Dear colleague,

For a closed-shell system with an orbital gap, the second-order Møller–Plesset (MP2) correlation energy can be written with atomic-orbital integrals and two matrices called pseudo-densities. When the basis and the Fock matrix are local, and the pseudo-densities are split symmetrically between the two integrals of each term, the energy separates into contributions from pairs of atoms or cells whose direct part falls as R⁻⁶ at large distance R. I will take you through each step and then evaluate the coefficient for a model of a hexagonal BN sheet.

1. Premises

I use atomic units. The basis consists of real atomic orbitals χ_μ(r) centred at points R_μ. The indices μ, ν, λ, σ label these functions, and R_μν = |R_μ − R_ν|. S is their overlap matrix and F is the Fock matrix. The canonical restricted Hartree–Fock orbitals are φ_p = Σ_μ χ_μ C_μp, and the real columns C_p of the square matrix C obey

F C_p = ε_p S C_p,  C_pᵀ S C_q = δ_pq.  (1)

The indices i, j denote doubly occupied orbitals and a, b virtual ones. I make three assumptions.

(P1) The lowest virtual level lies above the highest occupied level by a gap g > 0. The middle of the gap is ε_F.

(P2) The basis is local: |χ_μ(r)| ≤ c exp(−κ|r − R_μ|). The number of functions centred in any ball of unit radius is bounded, and the eigenvalues of S are at least S_min > 0.

(P3) The Fock matrix is local: |F_μν| ≤ c exp(−κR_μν).

Here c and κ stand for positive constants whose values may change from line to line. All bounds, including the lower bounds on g and S_min, are to hold independently of the number of atoms.

I will use one composition rule repeatedly. If two factors decay exponentially with the distances of an intermediate point from R_μ and from R_ν, their product, summed or integrated over that point, decays exponentially with R_μν. Indeed, by the triangle inequality half of each exponent supplies a factor exp(−κR_μν/2), and the other half makes the sum converge. Thus S is local as well. S and F then have bounded row sums and bounded norms, and the levels ε_p lie in a bounded interval.

For two densities I write (ρ|ρ′) = ∬ ρ(r) ρ′(r′)/|r − r′| d³r d³r′, with the abbreviations (ia|jb) = (φ_i φ_a|φ_j φ_b) and (μν|λσ) = (χ_μ χ_ν|χ_λ χ_σ). The starting point is the closed-shell MP2 energy

E₂ = −Σ_ijab (ia|jb) [2(ia|jb) − (ib|ja)] / D,  (2)

where D = ε_a + ε_b − ε_i − ε_j. The term with the factor 2 is the direct energy, and the other is the exchange energy.

2. From molecular orbitals to pseudo-densities

The denominator ties the four orbital sums together. By (P1), D ≥ 2g > 0, so we may write

1/D = ∫₀^∞ exp(−Dt) dt,  (3)

where t has the dimension of an inverse energy. The exponential is a product of four factors: exp[t(ε_i − ε_F)], exp[−t(ε_a − ε_F)], and the same for j and b. The energy ε_F cancels from the product, and its position in the gap makes each factor decrease with t. Define the occupied and virtual pseudo-densities

X(t) = Σ_i C_i C_iᵀ exp[t(ε_i − ε_F)],
Y(t) = Σ_a C_a C_aᵀ exp[−t(ε_a − ε_F)].  (4)

Both are symmetric matrices, and 2X(0) is the Hartree–Fock density matrix.

Now insert (3) into (2) and expand each orbital in the basis. Each of the four orbitals occurs once in the first integral and once in the second. Orbital i therefore contributes C_μ′i C_μi exp[t(ε_i − ε_F)], with μ′ belonging to the first integral and μ to the second, and the sum over i is X_μ′μ(t). In the same way the sums over a, j and b give Y_ν′ν, X_λ′λ and Y_σ′σ. I absorb the sums over primed indices into the transformed functions

x_μ(r) = Σ_μ′ χ_μ′(r) X_μ′μ(t),  y_ν(r) = Σ_ν′ χ_ν′(r) Y_ν′ν(t).  (5)

The result is the atomic-orbital form of MP2:

E₂ = −∫₀^∞ dt Σ_μνλσ (x_μ y_ν|x_λ y_σ) [2(μν|λσ) − (μσ|λν)].  (6)

The exchange term has ν and σ interchanged because a and b are interchanged in (ib|ja). No approximation has been made in going from (2) to (6).

3. The transformed products carry no charge

Multiply two pseudo-densities with S between them. By (1), the inner product C_pᵀ S C_q is one for equal orbitals and zero otherwise. No orbital is both occupied and virtual, so for any t and t′

X(t) S Y(t′) = 0,  (7)

X(t) S X(t′) = X(t + t′),  Y(t) S Y(t′) = Y(t + t′).  (8)

The total charge, or monopole, of a transformed product is therefore

∫ x_μ y_ν d³r = [X(t) S Y(t)]_μν = 0,  (9)

for every μ, ν and t. An untransformed product χ_μ χ_ν has the monopole S_μν.

4. The pseudo-densities are local

To turn (9) into a law for the distance dependence, we need to know that x_μ y_ν stays near its centres, although the orbitals in (4) may extend over the whole system. The gap ensures this.

Let Q(z) = zS − F for complex z. From (1), CᵀQC is diagonal with entries z − ε_p, so

Q(z)⁻¹ = Σ_p C_p C_pᵀ / (z − ε_p).

Take a counterclockwise rectangle Γ around the occupied levels that keeps a distance of at least g/4 from every level and has its right side at Re z = ε_F − g/4. Its length is bounded. With i now the imaginary unit, Cauchy's formula gives

X(t) = (1/2πi) ∮_Γ exp[t(z − ε_F)] Q(z)⁻¹ dz.  (10)

Equation (1) also gives CCᵀ = S⁻¹, so the squared norm of C is at most 1/S_min. On Γ the norm of Q⁻¹ is then at most β = 4/(g S_min).

Let W be the diagonal matrix with entries exp(γ e·R_μ), where e is a unit vector and γ > 0. The elements of WQW⁻¹ − Q are bounded in magnitude by |Q_μν| [exp(γR_μν) − 1]. Since S and F are local, the row and column sums of these bounds tend to zero with γ, uniformly on Γ and independently of the size of the system. The norm of a matrix does not exceed its largest absolute row or column sum. We can therefore fix γ so that WQW⁻¹ − Q has a norm below 1/(2β).

The geometric series for the inverse then bounds the norm of WQ⁻¹W⁻¹ by β(1 + 1/2 + 1/4 + …) = 2β. Each element obeys the same bound:

exp[γ e·(R_μ − R_ν)] |(Q⁻¹)_μν| ≤ 2β.

Choosing e along R_μ − R_ν gives |(Q⁻¹)_μν| ≤ 2β exp(−γR_μν). In (10) the exponential has a magnitude of at most exp(−gt/4). The same argument applies to Y, with a rectangle around the virtual levels whose left side lies at ε_F + g/4. Hence

|X_μν(t)|, |Y_μν(t)| ≤ c exp(−gt/4 − κR_μν),  (11)

where, as from now on, c and κ are also independent of t.

By the composition rule, x_μ decays exponentially away from R_μ and y_ν away from R_ν. The triangle inequality shows that |r − R_μ| + |r − R_ν| is at least half of |r − R_μ| + R_μν. Their product thus satisfies

|x_μ(r) y_ν(r)| ≤ c exp(−gt/2 − κR_μν − κ|r − R_μ|).  (12)

You can read three things from this bound: the product is localised around R_μ, it is exponentially small when its two centres are far apart, and it decays exponentially with t.

5. The transformed integrals fall as R⁻³

Divide the basis functions into groups A, B, … of bounded diameter, such as atoms or unit cells, with reference points R_A, R_B, …. Let μ belong to A and λ to B, and write R_B − R_A = Rn with a unit vector n. In the Coulomb integral put r = R_A + ξ, r′ = R_B + ξ′ and ζ = ξ′ − ξ. When |ξ| and |ξ′| are at most R/4, Taylor's theorem gives

1/|Rn + ζ| = 1/R − (n·ζ)/R² + [3(n·ζ)² − |ζ|²]/(2R³) + O(|ζ|³/R⁴).  (13)

By (12), the region outside these limits makes a contribution that is exponentially small in R. This holds for the Coulomb integral, whose singularity is integrable, and for the integrals of the polynomial terms in (13). We may therefore integrate the polynomial terms over all space.

A term that does not contain ξ is multiplied by the charge of the first product, and a term that does not contain ξ′ by the charge of the second. By (9) all these terms vanish. That removes the order 1/R, the order 1/R², and the parts of the order 1/R³ that are quadratic in ξ or in ξ′. What remains at that order is the mixed part,

[ξ·ξ′ − 3(n·ξ)(n·ξ′)]/R³ = ξᵀTξ′/R³,  T = 1 − 3nnᵀ.

Integration replaces ξ and ξ′ by the dipole moments of the two products. With p_μν = ∫ r x_μ y_ν d³r, which is independent of the origin because the charge is zero,

(x_μ y_ν|x_λ y_σ) = p_μνᵀ T p_λσ / R³ + O(R⁻⁴).  (14)

By (12), both the dipole term and the remainder are bounded by their power of R times c exp(−gt − κR_μν − κR_λσ). The transformed integrals thus fall as R⁻³, or faster where the dipole term vanishes.

6. Splitting t symmetrically

In the direct part of (6), the integral (14) multiplies an untransformed integral, for which (13) gives (μν|λσ) = S_μν S_λσ/R + O(R⁻²). The individual terms of (6) therefore have a leading order R⁻⁴. To gain two more powers, I distribute the transformation equally over both integrals.

Let S^½ be the symmetric positive square root of S, and define

U = X(t/2) S^½,  V = Y(t/2) S^½.

Equations (7) and (8) give

UUᵀ = X(t),  VVᵀ = Y(t),  UᵀSV = 0.  (15)

The matrix S^½ is local. It is the Cauchy integral of √z (z − S)⁻¹ along a contour in the right half-plane that keeps a distance S_min/2 from the eigenvalues of S, and the argument with W applies to z − S as it did to Q. By the composition rule, U and V obey (11) with t replaced by t/2.

Define the half-transformed functions and their integrals by

u_μ = Σ_μ′ χ_μ′ U_μ′μ,  v_ν = Σ_ν′ χ_ν′ V_ν′ν,

G_μνλσ(t) = (u_μ v_ν|u_λ v_σ).

In (6), write each X as UUᵀ and each Y as VVᵀ, and give one factor of each pair to each of the two integrals. The summation indices inside the matrix products become the new labels, and

E₂ = −∫₀^∞ dt Σ_μνλσ G_μνλσ (2G_μνλσ − G_μσλν).  (16)

By the last relation in (15), the products u_μ v_ν have zero charge, and they obey (12) with t/2 in place of t. The reasoning that led to (14) therefore gives

G_μνλσ = d_μνᵀ T d_λσ / R³ + O(R⁻⁴),  d_μν(t) = ∫ r u_μ v_ν d³r,  (17)

where both terms are bounded by their power of R times c exp(−gt/2 − κR_μν − κR_λσ).

7. The pair energies

I assign each term of (16) to the groups that contain μ and λ, the indices of the two occupied-type functions. Then E₂ = Σ_AB (J_AB + K_AB), summed over ordered pairs including A = B, with

J_AB = −2 ∫₀^∞ dt Σ G_μνλσ²,
K_AB = ∫₀^∞ dt Σ G_μνλσ G_μσλν.  (18)

In both sums μ runs over A, λ runs over B, and ν and σ run over the whole basis. Since J_AB = J_BA, the direct energy of two distinct groups taken together is 2J_AB.

Square (17). The dipole term gives R⁻⁶, and its product with the remainder is of order R⁻⁷. The exponential bounds make the sums over ν and σ and the integral over t converge uniformly in R, so these orders survive summation and integration. Introduce for each group the 3 × 3 tensor

M_A(t) = Σ_μ Σ_ν d_μν d_μνᵀ,  with μ in A.

For any two vectors, (dᵀTd′)² = tr(T d dᵀ T d′ d′ᵀ). We arrive at the result

J_AB = −C₆/R⁶ + O(R⁻⁷),

C₆ = 2 ∫₀^∞ tr[T M_A(t) T M_B(t)] dt.  (19)

The coefficient depends on the two groups and on the direction n. It is an integral of a sum of squares, so it is non-negative and the R⁻⁶ term lowers the energy. Its range of validity is that of the derivation: the closed-shell energy (2), the premises (P1) to (P3), and the limit of large R.

The exchange term decays faster. At any distance, (12) with t/2 bounds |G_μνλσ| by c exp(−gt/2 − κR_μν − κR_λσ). The product in K_AB therefore contains

exp[−κ(R_μν + R_λν + R_μσ + R_λσ)].

Both R_μν + R_λν and R_μσ + R_λσ are at least R_μλ. The composition rule, applied to ν and to σ, gives |K_AB| ≤ c exp(−κR). Thus (19) is also the large-distance form of the whole pair energy J_AB + K_AB.

No constant in these bounds depends on the number of atoms. They hold for an infinite periodic sheet as well, where the matrices are bounded operators, the contour integrals define X and Y, and the energy is counted per cell. Take the groups to be cells of area A₀, and let C₆ be independent of the direction in the plane. The number of cells within a distance R is πR²/A₀ + O(R). If you omit all pairs beyond a cutoff R_c, the omitted energy per cell has the leading term

E_tail = −∫ (C₆/R⁶) (2πR/A₀) dR = −πC₆/(2A₀R_c⁴),  (20)

where the integral runs from R_c to infinity, and the correction is of order R_c⁻⁵. A prescribed error per cell thus fixes a cutoff that does not grow with the sheet, and the number of pair energies to be kept is proportional to the number of cells.

8. Illustration: a model hexagonal BN sheet

Take a planar honeycomb lattice with one boron and one nitrogen atom per cell. Each atom carries one localised π orbital, and there are two electrons per cell. I assume that the orbitals are orthonormal, so S = 1, and that the position operator is diagonal in them, with the atomic positions as its entries. The model Fock matrix has the diagonal elements +Δ on boron and −Δ on nitrogen, and the element −h between nearest neighbours. The assumed parameters are Δ = 3 eV, h = 2.5 eV and a bond length ℓ = 1.45 Å. All the numbers below belong to this model.

For a lattice-periodic matrix O, form the 2 × 2 Bloch matrix O(k) by summing O_μν exp[ik·(R_ν − R_μ)] over the sites ν of each sublattice. Differentiation shows that the commutator of the position component r_α with O then becomes i∂_αO(k), where ∂_α = ∂/∂k_α.

F(k) has the diagonal elements ±Δ and the off-diagonal elements −hf and −hf*. Here f = Σ_j exp(ik·δ_j), and δ₁, δ₂, δ₃ are the bond vectors from boron to its neighbours. The square of F(k) is E² times the unit matrix, with

E = √(Δ² + h²s),  s = |f|².

The bands are ±E, and the lower one is filled. Since f vanishes at the zone corners, g = 2Δ = 6 eV and ε_F = 0.

Put Z = F(k)/E, so that Z² = 1. The projectors on the filled and empty bands are P₋ = (1 − Z)/2 and P₊ = (1 + Z)/2, and

U = exp(−tE/2) P₋,  V = exp(−tE/2) P₊.

Because UV = 0, the dipole matrix U r_α V equals U times the commutator of r_α with V. Its Bloch matrix is

iU ∂_αV = (i/2) exp(−tE) P₋ ∂_αZ,

where the derivative of the exponential drops out because P₋P₊ = 0.

Differentiating Z² = 1 shows that Z and ∂_αZ anticommute. Squaring ∂_αF = Z ∂_αE + E ∂_αZ therefore gives h²|∂_αf|² = (∂_αE)² + E²(∂_αZ)², so (∂_αZ)² is a multiple of the unit matrix. The sum of squared dipoles over μ in one cell and all ν is the zone average, written ⟨…⟩, of the trace of the Bloch matrix times its adjoint. With tr P₋ = 1,

tr M(t) = ⟨w exp(−2tE)⟩,  w = (h²|∇f|² − |∇E|²)/(4E²).  (21)

The dipoles lie in the plane, and the threefold symmetry about each atom makes M isotropic in that plane. Its two in-plane eigenvalues are both

m(t) = ½ ⟨w exp(−2tE)⟩.

In the plane, T has the eigenvalue −2 along n and 1 across n. Hence tr(TMTM) = (4 + 1)m² for every in-plane direction, and (19) becomes

C₆ = 10 ∫₀^∞ m(t)² dt = (5/4) ⟨⟨w w′/(E + E′)⟩⟩,  (22)

where the primed quantities belong to a second, independently averaged wave vector.

To evaluate w, use the phases θ₁ = k·(δ₂ − δ₁) and θ₂ = k·(δ₃ − δ₁), each running from 0 to 2π. Two different bond vectors have the scalar product −ℓ²/2, which gives

s = 3 + 2 cos θ₁ + 2 cos θ₂ + 2 cos(θ₁ − θ₂),

|∇f|² = ℓ²(9 − s)/2,

|∇E|² = 3ℓ²h⁴(s₁² + s₂² + s₁s₂)/(4E²),

where s₁ and s₂ are the derivatives of s with respect to θ₁ and θ₂. In the limit of small h/Δ, E tends to Δ and, since ⟨s⟩ = 3, ⟨w⟩ tends to 3h²ℓ²/(4Δ²). Then C₆ tends to (45/128) h⁴ℓ⁴/Δ⁵, so the coefficient vanishes when the atoms are uncoupled.

For the assumed parameters I take the zone average on a uniform 12 × 12 grid of phases and integrate (22) over t. To return to laboratory units I multiply by (e²/4πε₀)², with e the elementary charge. This gives m(0) = 0.215 Å² and

C₆ = 6.24 eV Å⁶

per ordered pair of cells. A 9 × 9 grid gives 6.24 eV Å⁶. The lattice constant is √3 ℓ = 2.51 Å, and the cell area is A₀ = 3√3 ℓ²/2 = 5.46 Å². At 4, 8 and 16 lattice constants, the leading terms of (19) and of (20), with R_c = R, have these magnitudes:

R = 10.0 Å:  C₆/R⁶ = 0.00607 meV,  |E_tail| = 0.176 meV per cell.

R = 20.1 Å:  C₆/R⁶ = 9.48 × 10⁻⁵ meV,  |E_tail| = 0.0110 meV per cell.

R = 40.2 Å:  C₆/R⁶ = 1.48 × 10⁻⁶ meV,  |E_tail| = 6.88 × 10⁻⁴ meV per cell.

Each doubling of the distance divides the pair term by 64 and the omitted energy by 16. If you ask that the leading omitted term be 0.01 meV per cell, (20) gives R_c = 20.6 Å. Each cell of the model sheet then keeps about 240 partner cells, however large the sheet is.

The distance R is varied in the plot, which shows the magnitudes of the leading terms of (19) and of (20), with R_c = R, for Δ = 3 eV, h = 2.5 eV and ℓ = 1.45 Å. On the logarithmic axes the pair term is a line of slope −6, while the omitted energy per cell, which collects all the more distant pairs, lies above it and has the slope −4. You can read off the cutoff, 20.6 Å, where the upper line crosses the prescribed error of 0.01 meV per cell.

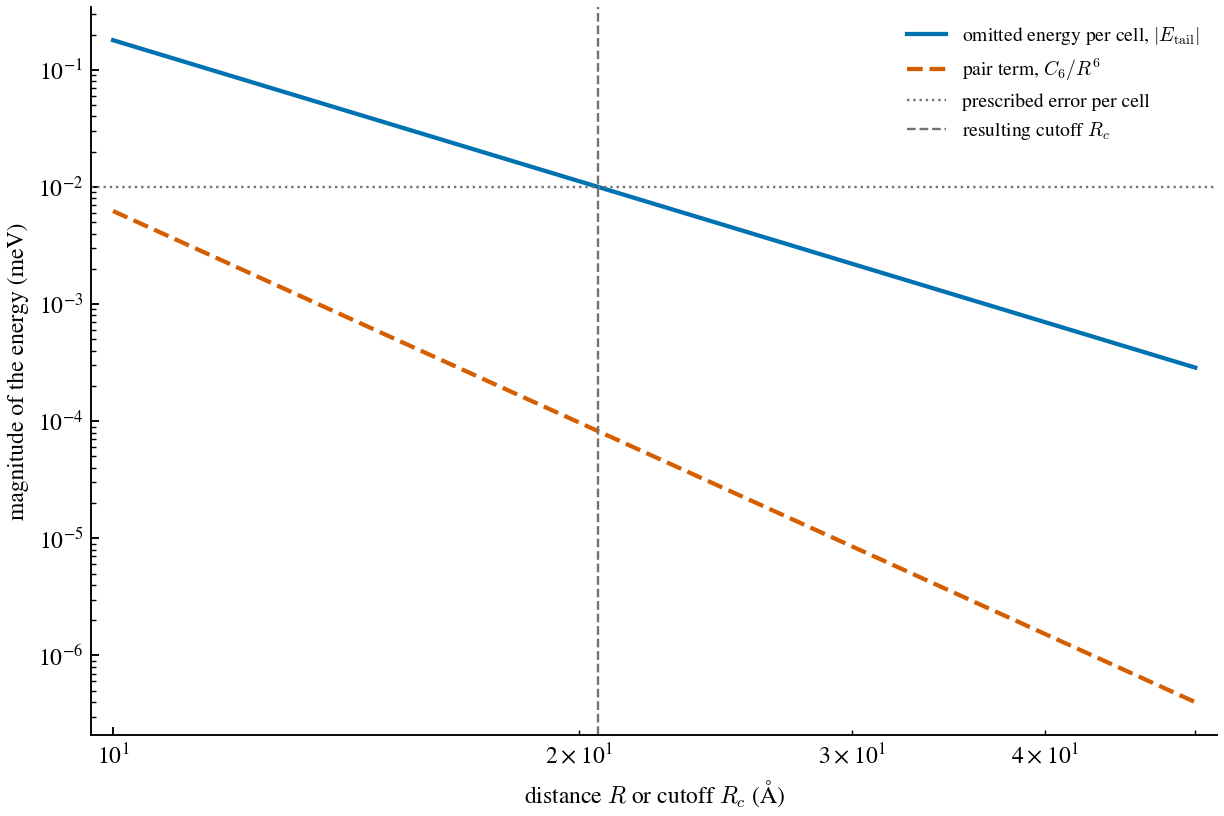

